\section*{Entrainment velocity and film tilt under a spinning wafer}

\subsection*{Statement}

A flat wafer lies above a flat pad, separated by a slurry film of thickness $h(x,y)$. The film is incompressible and Newtonian with constant viscosity $\mu$. Both surfaces are rigid, smooth and impermeable, there is no slip, and the thin-film equations without inertia apply. The wafer spins in its own plane at a tilt that is steady in the machine frame. With in-plane surface velocities $\mathbf U_w$ (wafer) and $\mathbf U_p$ (pad), the gauge pressure $p$ obeys
\begin{equation}
\nabla\cdot(h^3\nabla p)=12\mu\,\mathbf U_e\cdot\nabla h,\qquad \mathbf U_e=\tfrac12(\mathbf U_w+\mathbf U_p). \tag{1}
\end{equation}
Let $\boldsymbol\rho$ run from the wafer centre and $\mathbf d$ from the platen centre to the wafer centre. If both bodies spin at the same angular velocity $\boldsymbol\omega$, then
\begin{equation}
\mathbf U_e=\boldsymbol\omega\times(\boldsymbol\rho+\tfrac12\mathbf d),\qquad \mathbf U_p-\mathbf U_w=\boldsymbol\omega\times\mathbf d. \tag{2}
\end{equation}
The sliding velocity is uniform, while the entrainment velocity $\mathbf U_e$ varies over the wafer. For a belt moving at speed $V$ along $+x$ and a wafer spinning at $\Omega$, counted positive from $x$ towards $y$,
\begin{equation}
\mathbf U_e=\tfrac12\left(V\hat{\mathbf x}+\Omega\,\hat{\mathbf z}\times\boldsymbol\rho\right). \tag{3}
\end{equation}

Let the wafer radius be $R$, the scaled coordinates $\xi=x/R$ and $\eta=y/R$, the film $h=h_0(1+\alpha\xi+\beta\eta)$, and $\kappa=\tfrac12\,\Omega R/V$. The gauge pressure vanishes at the rim. With $\alpha\neq0$, with $\alpha,\beta,\kappa$ small and of the same order, and with terms through second order kept,
\begin{equation}
p=P(1-\xi^2-\eta^2)(1+g_x\xi+g_y\eta),\qquad P=-\frac{3\mu VR\,\alpha}{2h_0^2}, \tag{4}
\end{equation}
\begin{equation}
g_x=-\tfrac94\alpha+\kappa\frac{\beta}{\alpha},\qquad g_y=-\tfrac94\beta-\kappa. \tag{5}
\end{equation}
For $P>0$ and $\kappa\beta>0$, these relations invert uniquely to
\begin{equation}
\beta=-\tfrac49(g_y+\kappa),\quad \alpha=-\tfrac29(g_x+Q),\quad h_0=\sqrt{\frac{-3\mu VR\,\alpha}{2P}},\quad Q=\sqrt{g_x^2+9\kappa\beta}. \tag{6}
\end{equation}

\subsection*{Problem: find the film from five pressures}

A linear belt polisher runs at 2 m/s with a wafer of diameter 200 mm spinning at 2 rad/s. The slurry viscosity is assumed to be 0.002 Pa s. The following gauge pressures, at points fixed in the machine frame, are made for the exercise and rounded as data are. Their errors are independent, with standard deviation $\sigma=$ 0.5 kPa, rounding included.

\begin{center}
\begin{tabular}{lcc}
Reading & $(\xi,\eta)$ & Pressure (kPa)\\ \hline
$p_0$ & $(0,0)$ & 45.4\\
$p_{x+}$ & $(1/2,0)$ & 38.1\\
$p_{x-}$ & $(-1/2,0)$ & 29.7\\
$p_{y+}$ & $(0,1/2)$ & 31.4\\
$p_{y-}$ & $(0,-1/2)$ & 36.5
\end{tabular}
\end{center}

Find $h_0$, $\alpha$ and $\beta$ with their standard errors.

\subsection*{Solution}

Write $G_x=Pg_x$ and $G_y=Pg_y$. The pressure (4) is linear in $P,G_x,G_y$, and least squares gives
\begin{equation}
P=\tfrac{4}{13}\left[p_0+\tfrac34(p_{x+}+p_{x-}+p_{y+}+p_{y-})\right], \tag{7}
\end{equation}
\begin{equation}
G_x=\tfrac43(p_{x+}-p_{x-}),\qquad G_y=\tfrac43(p_{y+}-p_{y-}). \tag{8}
\end{equation}
The results are $P=$ 45.3 kPa, $g_x=$ 0.247 and $g_y=$ −0.150. The sum of squared residuals divided by $\sigma^2$ is 0.087. Its expectation equals the number of degrees of freedom, which is five readings less three fitted amplitudes, and the value found lies below that.

The fitted pressure peaks on the $+x$ side of the centre along one diameter and on the $-y$ side along the other, and it passes within one $\sigma$ of all five readings. The curves show the field (4) along $\eta=0$ and $\xi=0$, with $P=$ 45.3 kPa, $g_x=$ 0.247 and $g_y=$ −0.150 held fixed, and the points are the readings.

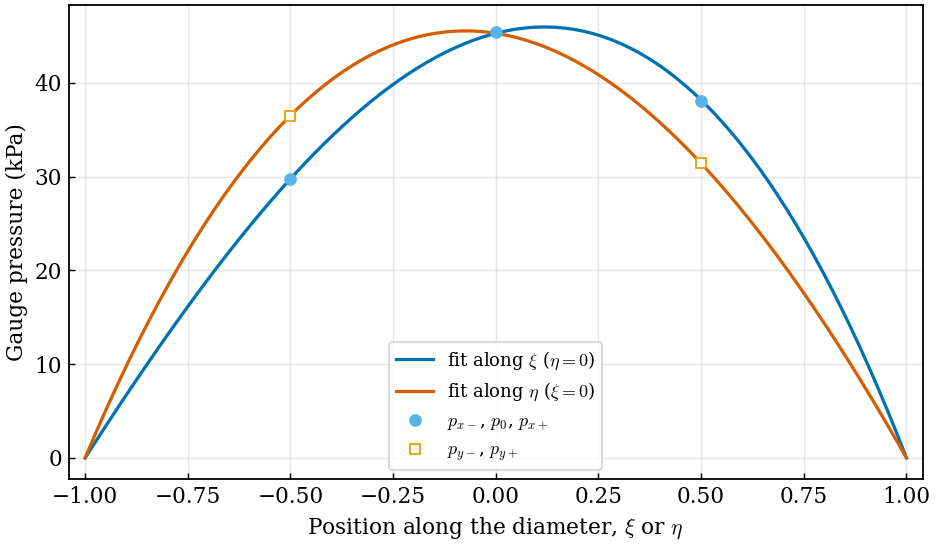

With $\kappa=$ 0.050, equation (6) yields

\begin{center}
\begin{tabular}{lcc}
Parameter & Value & Standard error\\ \hline
$\alpha$ & -0.118 & 0.009\\
$\beta$ & 0.045 & 0.009\\
$h_0$ (micrometres) & 39.6 & 1.5
\end{tabular}
\end{center}

The film narrows along the belt's motion, since $\alpha<0$, and widens towards $+y$, since $\beta>0$. These values belong to the model with the assumed viscosity. Setting $\Omega=0$ in the inversion would raise $\beta$ by $4\kappa/9=$ 0.022, more than twice its standard error. The wafer's part in the entrainment velocity therefore matters to this inference.

\subsection*{Proof of the entrainment law}

Measure $z$ upward from the pad. The thin-film momentum balance $\mu\,\partial_z^2\mathbf u=\nabla p$ with no slip gives
\begin{equation}
\mathbf u=\frac{z(z-h)}{2\mu}\nabla p+\mathbf U_p+(\mathbf U_w-\mathbf U_p)\frac zh. \tag{9}
\end{equation}
Integration over the film gives the flux
\begin{equation}
\mathbf q=-\frac{h^3}{12\mu}\nabla p+h\mathbf U_e. \tag{10}
\end{equation}
Integrating the continuity equation from $0$ to $h$ gives the vertical fluid velocity at the wafer as $\mathbf U_w\cdot\nabla h-\nabla\cdot\mathbf q$. A wafer spinning in its own tilted plane has vertical surface velocity $\mathbf U_w\cdot\nabla h$, so $\nabla\cdot\mathbf q=0$. To leading order in the slope, the in-plane velocities are rigid rotations or translations and have zero divergence. Equation (1) follows.

For general spins, $\mathbf U_w=\boldsymbol\omega_w\times\boldsymbol\rho$ and $\mathbf U_p=\boldsymbol\omega_p\times(\boldsymbol\rho+\mathbf d)$. Equal spins give (2). The belt is the limit $\omega_p\to0$, $d\to\infty$ at fixed $\boldsymbol\omega_p\times\mathbf d=V\hat{\mathbf x}$, which gives (3).

\subsection*{Proof of the pressure field and its inversion}

In scaled coordinates, with $H=1+\alpha\xi+\beta\eta$ and $\Lambda=6\mu VR/h_0^2$, equations (1) and (3) become
\begin{equation}
\nabla\cdot(H^3\nabla p)=\Lambda\left[\alpha+2\kappa(\beta\xi-\alpha\eta)\right]. \tag{11}
\end{equation}
At first order $\nabla^2p_1=\Lambda\alpha$. With zero rim pressure, $p_1=P(1-\xi^2-\eta^2)$ and $P=-\Lambda\alpha/4$. At second order
\begin{equation}
\nabla^2p_2=-3\nabla\cdot\left[(\alpha\xi+\beta\eta)\nabla p_1\right]+2\Lambda\kappa(\beta\xi-\alpha\eta). \tag{12}
\end{equation}
The first term on the right equals $18P(\alpha\xi+\beta\eta)$, and the second equals $-8P\kappa(\beta\xi/\alpha-\eta)$. For any linear form $\ell=a\xi+b\eta$,
\begin{equation}
\nabla^2\left[(1-\xi^2-\eta^2)\,\ell\right]=-8\ell . \tag{13}
\end{equation}
Hence $p_2=P(1-\xi^2-\eta^2)(g_x\xi+g_y\eta)$ with the coefficients (5).

The second relation in (5) gives $\beta$. The first becomes
\begin{equation}
\tfrac94\alpha^2+g_x\alpha-\kappa\beta=0. \tag{14}
\end{equation}
Its roots have product $-4\kappa\beta/9<0$, so one root is negative. Since $P>0$ requires $\alpha<0$, that root is the solution, and the expression for $P$ then gives $h_0$.

\subsection*{Proof of the error formulas}

By (4), the centre reading has coefficients $(1,0,0)$ for $(P,G_x,G_y)$. The other four have $3/4$ for $P$ and $\pm3/8$ for one of the gradients. The normal matrix is diagonal, with entries $13/4$, $9/32$ and $9/32$. This proves (7) and (8), makes the three estimates uncorrelated, and gives the relative errors
\begin{equation}
s_P=\frac{2\sigma}{\sqrt{13}\,P},\qquad s_G=\frac{4\sqrt2\,\sigma}{3P}, \tag{15}
\end{equation}
where $s_G$ is the standard error of $G_x$ or $G_y$ divided by $P$.

Put $c=4\kappa/9$. To first order in the errors, differentiating (6) and (14), with $\tfrac92\alpha+g_x=-Q$, gives
\begin{equation}
d\beta=-\tfrac49dg_y,\qquad d\alpha=\frac{\alpha\,dg_x+c\,dg_y}{Q},\qquad \frac{dh_0}{h_0}=\frac12\left(\frac{d\alpha}{\alpha}-\frac{dP}{P}\right). \tag{16}
\end{equation}
Inserting $dg_i=(dG_i-g_i\,dP)/P$ and adding the independent variances yields
\begin{equation}
\sigma_\beta^2=\tfrac{16}{81}(s_G^2+g_y^2s_P^2), \tag{17}
\end{equation}
\begin{equation}
\sigma_\alpha^2=\frac{(\alpha^2+c^2)s_G^2+(\alpha g_x+cg_y)^2s_P^2}{Q^2}, \tag{18}
\end{equation}
\begin{equation}
\frac{\sigma_h^2}{h_0^2}=\frac14\left[\frac{1+c^2/\alpha^2}{Q^2}s_G^2+\left(1+\frac{g_x+cg_y/\alpha}{Q}\right)^2s_P^2\right]. \tag{19}
\end{equation}
These errors come from the pressure readings, with $V$, $\Omega$, $R$ and $\mu$ held fixed. A small relative change in $\mu$ changes $h_0$ by half that fraction and leaves $\alpha$ and $\beta$ unchanged.